Dear Clara,

A flat dielectric loss, a permittivity falling linearly with the logarithm of frequency, and a charging current falling as 1/t all follow from one assumption about an insulating film: the barriers its bound charges must cross are spread uniformly in energy. This is the Fröhlich model. I derive the three laws below, and then put in numbers for a model film of anodic Al₂O₃ between 10 Hz and 100 kHz.

PREMISES AND CONVENTIONS

(a) The film contains N double wells per unit volume. Each holds one charge of magnitude q, which sits in one of two wells a distance a apart. Without a field the two wells have equal energy, and a barrier of height V stands midway between them.

(b) The line joining the wells points in all directions with equal probability, whatever the value of V. The charges do not interact, and each feels the macroscopic field E, which is uniform across the film.

(c) A charge leaves its well at the rate ν exp(−barrier/kT), where k is Boltzmann's constant and T the temperature. The prefactor ν is the same for all wells, and the barrier is the one set by the field at that instant.

(d) V is uniformly distributed between V₁ and V₁ + W. The quantities N, q, a, ν, V₁ and W do not depend on temperature.

(e) The field is weak: with μ = qa/2, μE is much smaller than kT.

(f) All other polarisation follows the field without delay and is contained in a real constant ε∞. No charge crosses the film from electrode to electrode.

Permittivities are relative ones, in SI units. Oscillating fields vary as exp(+iωt), and the complex permittivity is written ε = ε′ − iε″, so that a positive ε″ means loss. The logarithm ln is the natural one.

STEP 1. ONE DOUBLE WELL

Call the wells A and B, and let θ be the angle between the field and the direction in which the charge moves from A to B. Measured from the midpoint, a charge in B has the dipole +μ along that line and a charge in A has −μ. (For a negative charge, exchange the two labels.) The field shifts the energy of B by −μE cos θ and that of A by +μE cos θ, and leaves the barrier top where it was. The barrier seen from B is therefore V + μE cos θ, and the barrier seen from A is V − μE cos θ.

Write x = μE cos θ/kT, and let p be the probability that the charge is in B. Arrivals from A minus departures from B give

dp/dt = ν exp(−V/kT) [(1 − p) exp(x) − p exp(−x)].   (1)

The mean dipole along the line is μp − μ(1 − p) = μm, with m = 2p − 1. Putting p = (1 + m)/2 into (1) gives

dm/dt = 2ν exp(−V/kT) [sinh x − m cosh x].   (2)

Without a field the equilibrium value of m is zero, so the m produced by a weak field is itself of first order in E. To that order sinh x becomes x, and m cosh x becomes m. Hence

dm/dt = (x − m)/τ,  τ = τ₀ exp(V/kT),  τ₀ = 1/(2ν).   (3)

Each double well thus relaxes exponentially, with a time set by its barrier.

STEP 2. THE STATIC STRENGTH

In a constant field m settles at x. The dipole component along the field is then μm cos θ = μ²E cos²θ/kT. The average of cos²θ over all directions is 1/3, so the static polarisation of the double wells is Nμ²E/(3kT). Setting this equal to ε₀ Δε E defines the strength

Δε = Nμ²/(3ε₀kT).   (4)

The barrier height does not appear in (4). Every interval of V therefore contributes to Δε in proportion to the number of wells it contains.

STEP 3. FROM BARRIERS TO RELAXATION TIMES

The fraction of wells with barriers in an interval dV is dV/W. From (3), ln τ = ln τ₀ + V/kT, so dV = kT d(ln τ). The same fraction is therefore

(kT/W) d(ln τ) = (kT/W) dτ/τ,  for τ₁ < τ < τ₂,   (5)

with the limits

τ₁ = τ₀ exp(V₁/kT),  τ₂ = τ₁ exp(W/kT).   (6)

The distribution is flat in ln τ. It is normalised, because (kT/W) ln(τ₂/τ₁) = 1. One combination will recur, so I give it a symbol:

s = Δε kT/W.   (7)

This is the static strength contained in a unit interval of ln τ.

STEP 4. THE RESPONSE TO AN OSCILLATING FIELD

When x varies as exp(iωt), the steady solution of (3) is m = x/(1 + iωτ). Each well thus contributes its static strength divided by 1 + iωτ. Summing with the weights (5),

ε = ε∞ + s ∫ (dτ/τ) · 1/(1 + iωτ),  from τ₁ to τ₂.   (8)

Since 1/(1 + iωτ) = (1 − iωτ)/(1 + ω²τ²), the loss is

ε″ = s ∫ ω dτ/(1 + ω²τ²) = s [arctan(ωτ₂) − arctan(ωτ₁)].   (9)

For the real part, split the integrand:

1/[τ(1 + ω²τ²)] = 1/τ − ω²τ/(1 + ω²τ²).

The first term integrates to ln(τ₂/τ₁), which after multiplication by s gives Δε. The second integrates to half the logarithm of 1 + ω²τ². Therefore

ε′ = ε∞ + Δε − (s/2) ln[(1 + ω²τ₂²)/(1 + ω²τ₁²)].   (10)

No approximation has been made between (3) and (10).

STEP 5. THE FREQUENCY WINDOW

Now let the frequency satisfy 1/τ₂ ≪ ω ≪ 1/τ₁. For positive z, arctan z = π/2 − arctan(1/z), and arctan z is smaller than z. Equation (9) then gives

(π/2)s − ε″ = s [arctan(1/(ωτ₂)) + arctan(ωτ₁)] < s [1/(ωτ₂) + ωτ₁].   (11)

Both terms on the right are small compared with s inside the window. To leading order, then,

ε″ = (π/2)s = π Δε kT/(2W).   (12)

The frequency has dropped out, and this is the flat loss.

For the slope of ε′, use the derivative of ½ ln(1 + ω²τ²) with respect to ln ω, which is ω²τ²/(1 + ω²τ²). From (10),

−dε′/d(ln ω) = s [ω²τ₂²/(1 + ω²τ₂²) − ω²τ₁²/(1 + ω²τ₁²)].   (13)

In the window the first fraction tends to 1 and the second to 0, so the slope is −s. Comparison with (12) gives

ε″ = −(π/2) dε′/d(ln ω).   (14)

The permittivity itself follows from (10). In the window the logarithm there becomes 2 ln(ωτ₂), and Δε = s ln(τ₂/τ₁), so that

ε′ = ε∞ + s ln[1/(ωτ₁)].   (15)

Over one decade of frequency ε′ falls by s ln 10. The flat loss is therefore π/(2 ln 10) = 0.682 times the fall of ε′ per decade, which you can check from capacitance and loss readings on the same film.

STEP 6. THE RESPONSE TO A VOLTAGE STEP

Let the field be zero before t = 0 and have the constant value E afterwards. Equation (3) with m = 0 at the start gives m = x[1 − exp(−t/τ)]. The polarisation of the double wells is then

P(t) = ε₀ s E ∫ (dτ/τ) [1 − exp(−t/τ)],  from τ₁ to τ₂.   (16)

For t > 0 the field is constant, so the part of the displacement due to ε∞ no longer changes. By premise (f) there is no conduction through the film. The current density in the external circuit is therefore J = dP/dt:

J = ε₀ s E ∫ (dτ/τ²) exp(−t/τ).

Substitute u = t/τ, for which dτ/τ² = −du/t. The integral becomes elementary:

J = (ε₀ s E/t) [exp(−t/τ₂) − exp(−t/τ₁)].   (17)

For τ₁ ≪ t ≪ τ₂ the first exponential tends to 1 and the second to 0, which leaves

J = ε₀ s E/t = ε₀ Δε E kT/(Wt).   (18)

The bracket in (17) falls short of 1 by less than t/τ₂ + exp(−t/τ₁), because exp(−z) is larger than 1 − z for positive z.

Suppose next that the film has been held at E for a time t_c and is then short-circuited, with t now counted from the short circuit. Equation (3) is linear, so the response is that of the original step plus that of a step −E applied a time t_c later. If t and t + t_c both lie between τ₁ and τ₂ and far from either,

J_d = ε₀ s E [1/(t + t_c) − 1/t] = −ε₀ s E t_c/[t(t + t_c)].   (19)

The minus sign means that the current flows back. For t ≪ t_c it has the magnitude of the charging current (18) at the same t. For t ≫ t_c it falls as 1/t².

WHAT THE THREE LAWS SHARE

The flat loss, the slope of ε′ and the product tJ all depend on s. Eliminating s between (12) and (18) gives

ε″ = (π/2) tJ/(ε₀E),   (20)

which connects a reading in time with a reading in frequency. The same fact limits what these three quantities can tell you: at a known temperature they yield the ratio Δε/W, but not Δε and W separately.

The temperature dependence follows from (4) and (7). The factor kT cancels, and

s = Nμ²/(3ε₀W),  ε″ = πNμ²/(6ε₀W).   (21)

Under premise (d) the height of the plateau does not change with temperature. Its edges 1/τ₂ and 1/τ₁ do move, according to (6).

NUMBERS FOR A MODEL FILM

Take a film 100 nm thick at 300 K, measured from 10 Hz to 100 kHz. The following parameters are assumed, so the results describe a model of an anodic Al₂O₃ film and are not data for the material:

N = 10²¹ cm⁻³, with q equal to the elementary charge
a = 0.2 nm
τ₀ = 10⁻¹³ s
V₁ = 0.2 eV
W = 0.8 eV
ε∞ = 8

First comes the weak-field condition. Let the applied voltage, whether the step or the amplitude of the oscillation, be 1 V. The field is then 1.00 × 10⁷ V/m and μE/kT is 0.0387, which is below one tenth.

Equation (4) gives Δε = 2.33, and (7) gives s = 0.0754. From (6), τ₁ = 2.29 × 10⁻¹⁰ s and τ₂ = 6300 s. At the upper end of the band ωτ₁ is 1.44 × 10⁻⁴, and at the lower end 1/(ωτ₂) is 2.53 × 10⁻⁶. The whole band therefore lies inside the window. By (11), the loss anywhere in the band falls below the plateau by a fraction smaller than 9.3 × 10⁻⁵.

The plateau (12) is ε″ = 0.118. The full expressions (9) and (10) give:

Frequency | ε′ | ε″
10 Hz | 9.361 | 0.1184
1 kHz | 9.014 | 0.1184
100 kHz | 8.667 | 0.1184

Across the band ε′ falls by 0.694. Dividing this by ln(ω_max/ω_min) and multiplying by π/2, as (14) requires, gives 0.118, in agreement with the plateau to within one part in a thousand. The loss tangent ε″/ε′ at 1 kHz is 0.0131.

How far does the flat loss reach beyond the measured band, and what does heating do to it? The figure shows ε″ from (9) against frequency at 300 K, 350 K and 400 K, with N, a, τ₀, V₁ and W held at the values above; the vertical lines mark the ends of the band. The plateau keeps its height, while both edges move to higher frequencies on heating, the lower edge much further than the upper, so that the plateau becomes narrower.

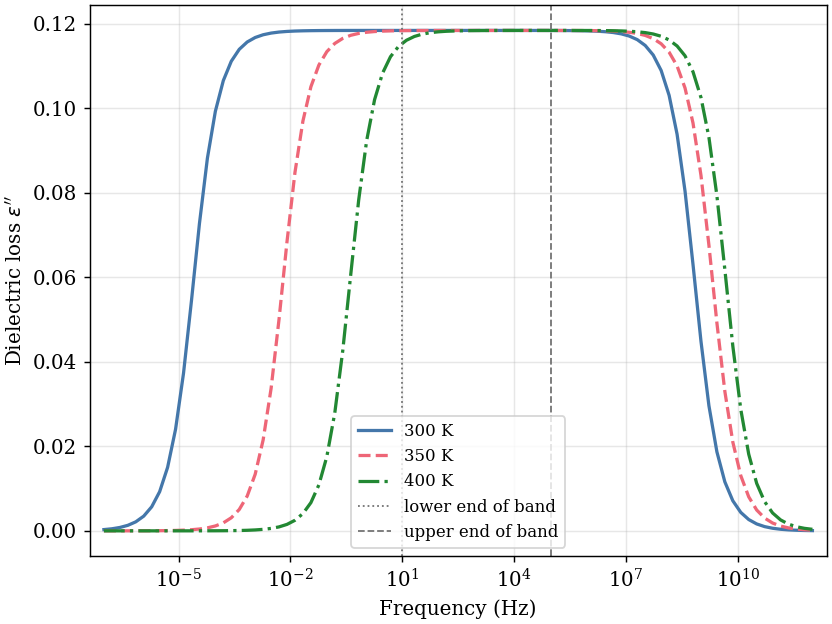

Finally, apply the 1 V as a step and read the current after 1 s. Equation (18) gives J = 0.668 nA/cm². The fractional error of the 1/t law at that moment is below 1.6 × 10⁻⁴. Inserted into (20), this current returns ε″ = 0.118, the plateau value.

Yours,
Henrik